Tang–Toennies damping: the assumption of a purely exponential repulsion

The Tang–Toennies damping function takes its range from the repulsion between two atoms, which it assumes to be a pure exponential. This page derives what changes when the logarithm of the repulsion is curved, and evaluates the change for a model of triplet H₂.

Where the assumption enters

Write the interaction of two atoms at distance R as

E(R) = V(R) − Σₙ fₙ Cₙ/Rⁿ,   n = 6, 8, 10,

with repulsion V, dispersion coefficients Cₙ > 0 and damping functions fₙ. Take V smooth and positive for R ≥ 0, and put v(R) = V(R)/V(0). Three premises define the damping.

1. The damping fades with the repulsion: 1 − fₙ = v Pₙ, where Pₙ is a polynomial in R of degree at most n.
2. Each damped term fₙCₙ/Rⁿ vanishes as R → 0.
3. The repulsion has the Born–Mayer form V = A exp(−bR).

Premise 1 gives fₙ = v(1/v − Pₙ). Since v(0) = 1, premise 2 requires Pₙ to cancel the Taylor series of 1/v about R = 0 through the power Rⁿ. Calling this truncated series Tₙ[1/v], we have

fₙ = 1 − v Tₙ[1/v].   (1)

Premise 3 enters at the next step. With x = bR it makes 1/v = exp(x), whose truncated series is sₙ(x) = Σₖ xᵏ/k!, k = 0, …, n. Equation (1) becomes the Tang–Toennies function

fₙ⁰(x) = 1 − exp(−x) sₙ(x) = γ(n+1, x)/n!,   (2)

where γ is the lower incomplete gamma function. On differentiation the sum telescopes, leaving

gₙ(x) = dfₙ⁰/dx = exp(−x) xⁿ/n!.

Integrating from zero confirms the second form in (2) and shows that the damped term starts as −Cₙbⁿ⁺¹R/(n+1)!. For our three values of n, fₙ⁰ reaches 1/2 near x = n + 2/3.

Dropping the assumption

Keep premises 1 and 2, and give ln V a quadratic term about a reference distance R₀:

V(R) = V₀ exp[−b(R − R₀) − c(R − R₀)²].   (3)

The Born–Mayer curve is the case c = 0, and changing c leaves the value and slope of V at R₀ fixed. Because Tₙ expands about R = 0, we take (3) to hold all the way to the origin. With x₀ = bR₀ and ε = c/b²,

1/v = exp[x + ε(x² − 2x₀x)].

Expand to first order in ε. Truncating xᵐ exp(x) at degree n gives xᵐsₙ₋ₘ, so

Tₙ[1/v] = sₙ + ε(x²sₙ₋₂ − 2x₀x sₙ₋₁) + O(ε²).

Multiply by v = exp(−x)[1 − ε(x² − 2x₀x)] + O(ε²) and insert the product in (1). Then fₙ = fₙ⁰ + δfₙ + O(ε²), with

δfₙ = ε exp(−x)[x²(sₙ − sₙ₋₂) − 2x₀x(sₙ − sₙ₋₁)].

The differences are sₙ − sₙ₋₁ = xⁿ/n! and sₙ − sₙ₋₂ = (1 + n/x)xⁿ/n!. The first correction is therefore

δfₙ = ε x(x + n − 2x₀) gₙ(x).   (4)

Since gₙ is the slope of fₙ⁰, equation (4) amounts to a shift of the argument. A point of given damping, such as the half-way point, moves by δx = εx(2x₀ − n − x).

At the reference distance, (4) reduces to

δfₙ(R₀) = −cR₀²(1 − n/x₀) gₙ(x₀).   (5)

For c > 0 the curvature thus weakens the attraction at R₀ from terms with n < x₀ and strengthens it from terms with n > x₀.

To check the first order, we also evaluate (1) without expanding in ε. Put y = (1 − 2εx₀)x and w = εx², so that 1/v = exp(y) exp(w). Collecting powers up to xⁿ gives

fₙ = 1 − exp(−y − w) Σⱼ wʲ sₙ₋₂ⱼ(y)/j!,   j = 0, …, n/2.   (6)

For c ≥ 0 and 2εx₀ < 1, every Taylor coefficient of 1/v is positive. Then 0 < Tₙ[1/v] < 1/v for R > 0, and fₙ stays between 0 and 1.

Size in a model of triplet H₂

Model two ground-state hydrogen atoms with parallel spins by the following assumed parameters, where a₀ is the bohr and Eₕ the hartree. All figures below belong to this model.

Repulsion: R₀ = 8 a₀, V₀ = 0.4 meV, b = 1.7 a₀⁻¹, c = 0.02 a₀⁻².
Dispersion: C₆ = 6.5 Eₕa₀⁶, C₈ = 125 Eₕa₀⁸, C₁₀ = 3300 Eₕa₀¹⁰.

These give x₀ = 13.6, ε = 0.00692 and 2εx₀ = 0.188. Although ε is much less than 1, the prefactor in (5) is cR₀² = 1.28, so we compare (5) with (6) at R₀.

n     fₙ⁰       δfₙ from (5)     fₙ − fₙ⁰ from (6)
6     0.9819    -0.0078          -0.0088
8     0.9247    -0.0190          -0.0191
10    0.7963    -0.0251          -0.0231

All three corrections are negative, since x₀ exceeds 10. Further in, the half-way point of f₆ moves outward from 3.92 a₀ to 4.32 a₀ at first order.

At what distances does the curvature change the damping most, and does the first order still hold there? The plot shows fₙ − fₙ⁰ from (6) and δfₙ from (4) against R, with b = 1.7 a₀⁻¹, c = 0.02 a₀⁻² and R₀ = 8 a₀ held fixed. Each damping function is lowered most well inside R₀, in a dip that becomes shallower and moves outward as n rises, and the first order reproduces the approximate position and depth of all three dips.

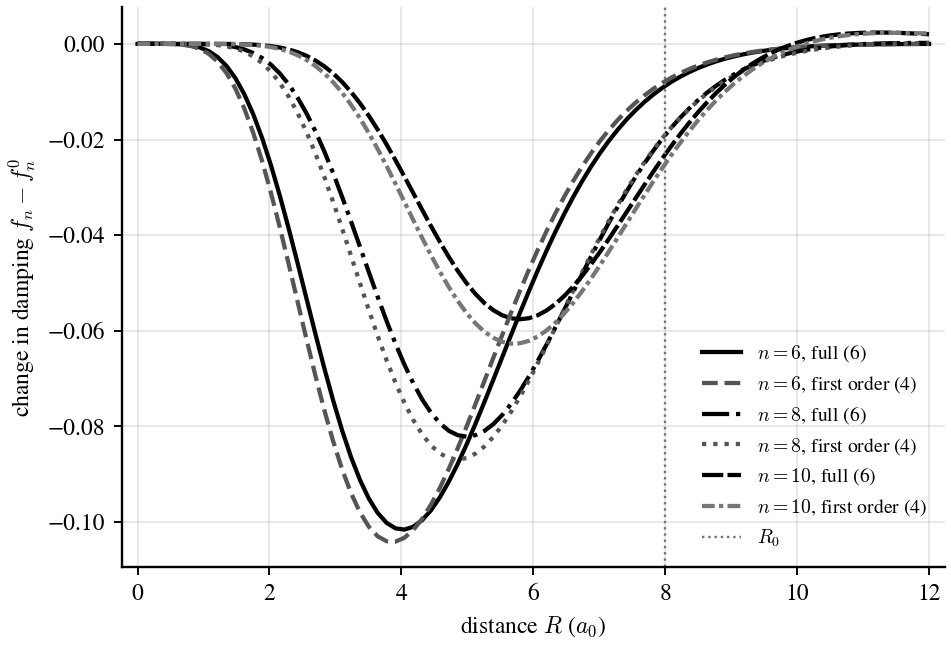

With Born–Mayer damping, the dispersion energy at R₀ is −0.917 meV and the whole interaction is −0.517 meV. The repulsion at R₀ does not depend on c, so the energy change there comes from the damping:

δE = −Σₙ δfₙ Cₙ/R₀ⁿ = 0.0112 meV.

Equation (6) gives 0.0117 meV, of which the first order supplies 96%.

Born–Mayer damping itself removes 0.0445 meV of attraction at R₀, and the first correction adds 25% to that amount. This is 1.2% of the damped dispersion energy, and it reduces the model's binding at R₀ by 2.2%.